# When counting only the immediate return is enough

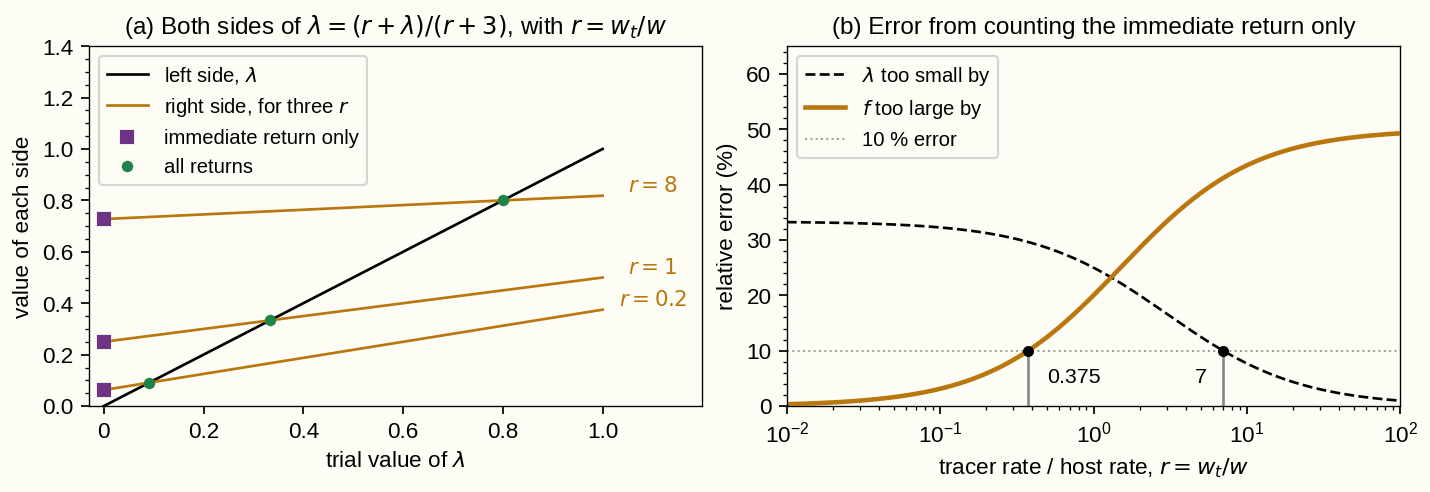

**What is drawn**

The figure has two panels, drawn from exact formulas for a tracer atom that moves by swapping places with a vacancy on the diamond lattice. The tracer swaps at rate $w_t$, each host atom at rate $w$, and $r=w_t/w$. Vacancies are dilute, do not bind to the tracer, and make nearest-neighbour exchanges only.

The quantity $\lambda$ measures backtracking: it is minus the mean cosine between consecutive tracer jumps.

Panel (a) plots both sides of $\lambda=(r+\lambda)/(r+3)$ against a trial $\lambda$ from 0 to 1. The left side is a black diagonal. The right side is three gently rising orange lines, for $r=0.2$, 1 and 8 from bottom to top; the top one is the flattest. A purple square marks where each line starts, at trial value zero. This height, $r/(r+3)$, is the chance that the vacancy swaps straight back. A green dot marks where each line meets the diagonal: the full solution, including returns after the vacancy has wandered. Every dot is higher than its square.

Panel (b) shows the relative error of using the square instead of the dot, with $r$ running logarithmically from 0.01 to 100. A dashed black curve, the error in $\lambda$, starts near 33% and falls towards zero. A solid orange curve, the error in the correlation factor $f=(1-\lambda)/(1+\lambda)$, starts near zero and climbs towards 50%. They cross just right of $r=1$, at more than twice the height of a dotted 10% line. Black dots mark where the curves meet that line: orange at $r=0.375$, dashed at $r=7$.

**What it means**

The factor $f$ multiplies the diffusivity an uncorrelated walker would have at the same jump rate. Counting only the immediate return gives

$$f\approx\frac{3}{3+2r}.$$

This is good to 10% where the orange curve is on or below the dotted line: $r\le0.375$, or tracers swapping at most three-eighths as fast as the host. It always errs upwards, because the missing returns are also backward on average.

The approximation works for $f$ where it is worst for $\lambda$. With a slow tracer, $\lambda$ is small and $f\approx1-2\lambda$, so even losing a third of $\lambda$ hardly moves $f$ from 1.

With a fast tracer, $f$ depends on the small distance of $\lambda$ from 1. At $r=8$ the square is at about 0.73 and the dot at 0.80. The two values of $f$ are then $0.27/1.73\approx0.16$ and $0.20/1.80\approx0.11$: a modest error in $\lambda$ has become one of about 40% in $f$.

So the range depends on the quantity wanted: $r\le0.375$ for $f$, $r\ge7$ for $\lambda$. Nowhere in panel (b) are both curves below the dotted line. Between the black dots both are above it, and self-diffusion, at $r=1$, lies in that gap.